Dear colleague,

Near a vibrational resonance the sum-frequency response of a bond is a product of two derivatives, one from Raman scattering and one from infrared absorption. Averaged over all orientations, a single number survives, and it belongs to chiral species. I derive both statements below and then apply them to the Si-H stretch of hydrogen-terminated Si(111).

1. CONVENTIONS AND PREMISES

The visible field has frequency ω1, the infrared field ω2, and the sum is ω_s = ω1 + ω2. Fields at the oscillator are written as

E(t) = E1 exp(−iω1 t) + E2 exp(−iω2 t) + complex conjugate,

and dipoles in the same way, without factors 1/2. The hyperpolarizability is defined by

p_i(ω_s) = β_ijk E1_j E2_k.   (1)

The indexes thus stand for sum, visible and infrared, in that order. Repeated Cartesian indexes are summed. SI units are used.

The premises are these.

(a) Light couples through the electric dipole, −μ·E, and each field acts to first order.
(b) The electronic ground state is nondegenerate. There is no magnetic field and no spin-orbit coupling, so wavefunctions and dipole matrix elements can be chosen real.
(c) One nondegenerate harmonic mode q is considered, with frequency ω_q and mass-weighted coordinate Q (kinetic energy Q̇²/2). Its levels are |0⟩ and |1⟩, and |0⟩ alone is populated.
(d) The amplitude of |1⟩ decays at the rate Γ. The frequency ω2 lies near ω_q, while ω1 and ω_s lie below all electronic transitions and away from ω_q.

2. THE INFRARED STEP

Let b be the amplitude of |1⟩, with energies counted from |0⟩. The part of the infrared field that varies as exp(−iω2 t) gives

i db/dt = (ω_q − iΓ) b − (1/ħ) ⟨1|μ_k|0⟩ E2_k exp(−iω2 t).

A solution proportional to exp(−iω2 t) turns the left side into ω2 b. Hence

b = (1/ħ) ⟨1|μ_k|0⟩ E2_k exp(−iω2 t) / (ω_q − ω2 − iΓ).   (2)

The conjugate part of the field gives a denominator with ω_q + ω2, which is not resonant and goes into the background.

3. THE VISIBLE STEP

The visible field now acts on the superposition |0⟩ + b|1⟩. Two paths produce a dipole that varies as exp(−iω_s t) and is linear in b.

In the first path, |1⟩ is excited to a state n of energy ħω_n above |0⟩. The driven amplitude of n is b ⟨n|μ_j|1⟩ E1_j exp(−iω1 t) / [ħ(ω_n − ω_s)], and it radiates against |0⟩.

In the second path, the conjugate visible field mixes n into |0⟩, with the denominator ω_n + ω1. The complex conjugate of this amplitude enters the dipole together with b|1⟩.

The sum of both is p_i = b A_ij E1_j exp(−iω1 t), with the transition polarizability

A_ij = (1/ħ) Σ_n { ⟨0|μ_i|n⟩⟨n|μ_j|1⟩/(ω_n − ω_s) + ⟨0|μ_j|n⟩⟨n|μ_i|1⟩/(ω_n + ω1) }.   (3)

I restrict n to electronically excited states, which is a further premise. Inserting (2) and comparing with (1) gives the resonant term

β_ijk = A_ij ⟨1|μ_k|0⟩ / [ħ(ω_q − ω2 − iΓ)].   (4)

In A_ij I set ω2 = ω_q. The change this makes in the numerator is proportional to ω2 − ω_q to leading order. Since |(ω2 − ω_q)/(ω_q − ω2 − iΓ)| ≤ 1, the corresponding change in β stays bounded as Γ goes to zero, and it is counted as background.

4. FROM MATRIX ELEMENTS TO DERIVATIVES

Expand the ground-state dipole to first order, μ_k(Q) = μ_k(0) + μ′_k Q, with μ′_k = dμ_k/dQ. The harmonic oscillator has ⟨1|Q|0⟩ = √(ħ/2ω_q), so

⟨1|μ_k|0⟩ = μ′_k √(ħ/2ω_q).

Define the Raman derivative by the same scale,

A_ij = α′_ij √(ħ/2ω_q).

The two square roots multiply to ħ/(2ω_q), and (4) becomes

β_ijk = α′_ij μ′_k / [2ω_q(ω_q − ω2 − iΓ)].   (5)

This is the vibrational sum-frequency tensor. It is nonzero when at least one α′_ij and at least one μ′_k are nonzero: the mode must be both Raman and infrared active. At a site with an inversion centre, μ′ requires a mode that is odd under inversion and α′ one that is even, so the product vanishes.

What is α′_ij in terms of the electronic polarizability? Take excited electronic states e with transition frequency Ω_e and real transition dipole m(Q) = m + m′Q. As a model premise, let their potential surfaces be parallel to that of the ground state. Their levels then lie at Ω_e + vω_q, and the vibrational functions are the same as in the ground state.

In (3), v = 0 and v = 1 contribute. From |0⟩ the linear dipole reaches no level above v = 1. For v = 0 the factor on the |0⟩ side is m and the factor on the |1⟩ side is m′√(ħ/2ω_q). For v = 1 the roles are exchanged. With ω_s = ω1 + ω_q the four denominators are

first path: Ω_e − ω_s for v = 0, and Ω_e + ω_q − ω_s = Ω_e − ω1 for v = 1;
second path: Ω_e + ω1 for v = 0, and Ω_e + ω_q + ω1 = Ω_e + ω_s for v = 1.

Collecting equal dipole products,

α′_ij = (1/ħ) Σ_e [ m_i m′_j g_e(ω_s) + m′_i m_j g_e(ω1) ],  g_e(ω) = 2Ω_e/(Ω_e² − ω²).   (6)

If the difference between ω_s and ω1 is ignored, both factors become g_e(ω), and

α′_ij = (1/ħ) Σ_e (m_i m′_j + m′_i m_j) g_e(ω) = dα_ij(ω)/dQ.

This is Placzek's derivative of the clamped-nuclei polarizability, and it is symmetric in i and j. The antisymmetric part of (6) is what this approximation drops:

α′_ij − α′_ji = (1/ħ) Σ_e (m_i m′_j − m′_i m_j) [g_e(ω_s) − g_e(ω1)],   (7)

g_e(ω_s) − g_e(ω1) = 2Ω_e(ω_s² − ω1²) / [(Ω_e² − ω_s²)(Ω_e² − ω1²)].   (8)

For the chiral response, therefore, α′_ij in (5) has to be the transition quantity (6). A polarizability calculated at one frequency with fixed nuclei, and then differentiated, would give zero.

5. THE ISOTROPIC AVERAGE

Let the species take all orientations with equal weight, undisturbed by the fields. Let R be the rotation from the molecular frame (i, j, k) to the laboratory frame (I, J, K). The average

T_IJK = ⟨R_Ii R_Jj R_Kk⟩ β_ijk

does not change under any further rotation of the laboratory. Three consequences follow.

First, a half turn about z reverses x and y, so a nonzero component contains x and y together an even number of times. Half turns about x and y give the same for the other pairs. The numbers of x, y and z thus have equal parity, and since they add up to three, each index occurs once.

Second, a quarter turn about z takes x to y and y to −x, so T_xyz = −T_yxz. Quarter turns about the other axes give the same sign change for the other exchanges. Hence T_IJK = β̄ ε_IJK, with the Levi-Civita symbol ε and one number β̄.

Third, contract both sides with ε_IJK. The left side gives ε_ijk β_ijk, because ε_IJK R_Ii R_Jj R_Kk = det(R) ε_ijk and det R = 1. The right side gives 6β̄. Thus

⟨β_IJK⟩ = β̄ ε_IJK,  β̄ = (1/6) ε_ijk β_ijk.   (9)

With (5),

β̄ = ε_ijk α′_ij μ′_k / [12ω_q(ω_q − ω2 − iΓ)].   (10)

The mean dipole is p(ω_s) = β̄ E1 × E2. The symmetric part of α′ cancels in the contraction with ε, so an antisymmetric part is required. In the model of section 4, equations (7) and (8) give

ε_ijk α′_ij μ′_k = (1/ħ) Σ_e μ′·(m × m′) [g_e(ω_s) − g_e(ω1)].   (11)

For a nonzero contribution, the infrared derivative, the transition dipole and the derivative of that dipole must not lie in one plane.

6. WHY CHIRALITY IS NEEDED

Apply a reflection S to the species. Each index of β_ijk is transformed by S, and the contraction with ε acquires the factor det S = −1. The mirror image therefore has the response −β̄.

If the species is achiral, its mirror image is the same species in another orientation. Rotations leave β̄ unchanged, so β̄ = −β̄ = 0. Whether the mode coordinate changes sign under S is irrelevant, because Q enters (5) through two derivatives. In a mixture with equal numbers of both mirror forms, the contributions cancel as well.

7. SECOND-HARMONIC GENERATION AND THE STATIC LIMIT

These two cases need the full β, including the background. The general second-order response is

p_i(t) = ∫∫ K_ijk(τ, τ′) E_j(t − τ) E_k(t − τ′) dτ dτ′.

A part of K that changes sign under the joint exchange of (j, τ) and (k, τ′) integrates to zero, so K may be taken as symmetric under this exchange. For the amplitude at ω1 + ω2 it follows that

β_ijk(ω1, ω2) = β_ikj(ω2, ω1).   (12)

For second-harmonic generation both frequencies are equal. Then β_ijk = β_ikj, while ε_ijk = −ε_ikj, so the contraction in (9) is zero. If the response is continuous at zero frequency, the static limit ω1, ω2 → 0 is the special case of two equal frequencies, and β̄ vanishes there too.

Equation (5) by itself does not display this cancellation. It contains the resonance of the infrared field with the mode. The partner term, in which the field at ω1 drives the same mode, was left out by premise (d), and it has to be restored when ω1 approaches ω2. In the same way, setting ω1 = 0 in (8) leaves ω_s² − ω1² = ω_q², which is not zero. The static limit requires both frequencies to vanish in the full response.

8. THE SI-H STRETCH ON SI(111)

I model the surface as independent Si-H bonds along the surface normal z. Each site has a threefold axis and mirror planes that contain it (C3v), and the stretch preserves this symmetry. Silicon is held fixed, so Q = √M r, where r is the bond extension and M = 1.008 amu is the mass of hydrogen.

The threefold axis forces μ′ to lie along z. It also removes the elements xz, zx, yz and zy of α′, and it leaves α′_xx = α′_yy = α′_⊥, α′_zz = α′_∥ and α′_xy = −α′_yx. A mirror plane that reverses x changes the sign of α′_xy, so this element is zero. The tensor (5) then has the components β_zzz and β_xxz = β_yyz, and

ε_ijk β_ijk = β_xyz − β_yxz = 0.

Such bonds, if randomly oriented, give no isotropic sum-frequency signal. The oriented layer still has a nonzero tensor.

For numbers, write μ′ = Ze/√M and α′_∥ = 4πε0 a_∥/√M, and likewise for α′_⊥. The assumed parameters are:

mode wavenumber: 2080 cm⁻¹
damping Γ/(2πc): 1 cm⁻¹
dynamic charge number Z: 0.1
parallel Raman slope a_∥: 2 Å²
perpendicular Raman slope a_⊥: 0.5 Å²
bond density N_s: 8 × 10¹⁴ cm⁻²

The visible wavelength is 800 nm, and the infrared beam is tuned to the mode, which puts the sum-frequency wavelength at 685.9 nm. On resonance 1/(−iΓ) = i/Γ, so β is imaginary:

β_zzz/ε0 = i · 4π a_∥ Ze/(2Mω_qΓ) = i · 1.63 × 10⁻³⁸ m⁴/V,
β_xxz/ε0 = i · 4π a_⊥ Ze/(2Mω_qΓ) = i · 4.07 × 10⁻³⁹ m⁴/V.

The sheet susceptibility of the fully oriented layer, referred to the local fields, is

χ_zzz = N_s β_zzz/ε0 = i · 1.30 × 10⁻¹⁹ m²/V.

To see what a broken mirror plane would do, compare a hypothetical site that keeps the threefold axis but loses the mirrors (C3). Let one degenerate pair of excited states, at an assumed energy ħΩ = 8 eV, supply all of α′_⊥. The first state has m = m(1, 0, 0) and m′ = m′(cos θ, sin θ, 0). The second has both vectors turned by 90° about z. Equation (6), summed over the pair, gives

α′_xx = (m m′/ħ) cos θ [g(ω_s) + g(ω1)],
α′_xy = (m m′/ħ) sin θ [g(ω_s) − g(ω1)].

Their ratio no longer contains the dipoles:

α′_xy/α′_xx = tan θ (ω_s² − ω1²)/(2Ω² − ω_s² − ω1²).

For an assumed twist tan θ = 0.2 the ratio is 0.00142. With α′_xy = −α′_yx, equation (9) gives β̄ = β_xyz/3, so random orientation of these sites leaves

β̄/ε0 = i · 1.92 × 10⁻⁴² m⁴/V,

which is 1.18 × 10⁻⁴ of β_zzz/ε0. For the opposite twist the sign reverses. For θ = 0 the mirrors return and β̄ is zero, as found for the C3v model of the Si-H surface.

How strongly does the antisymmetric part of α′ depend on the visible wavelength and on the energy of the excited pair? The plot shows α′_xy/α′_xx for three values of ħΩ, with the twist tan θ = 0.2 and the mode wavenumber 2080 cm⁻¹ held fixed and the infrared beam tuned to the mode. The ratio grows toward shorter visible wavelengths, and it is larger and rises more steeply when the excited pair lies lower.

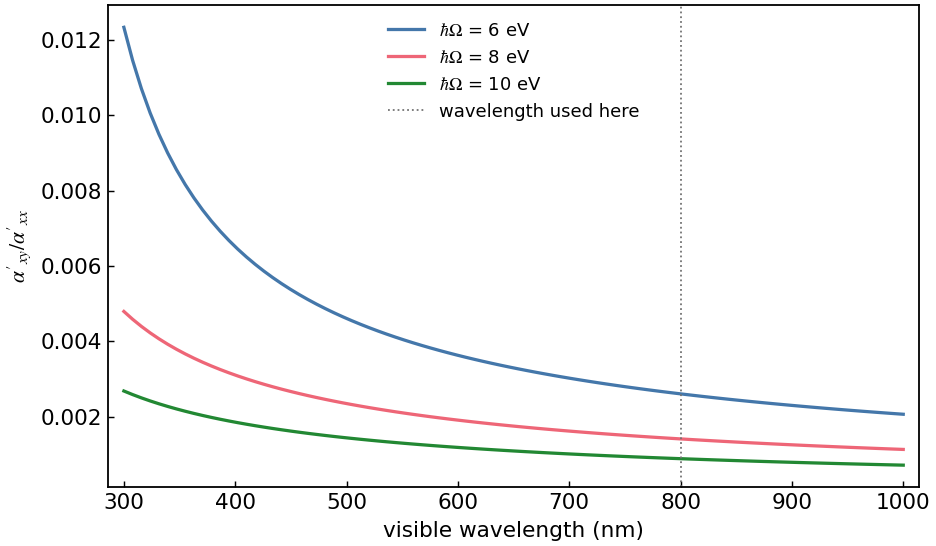

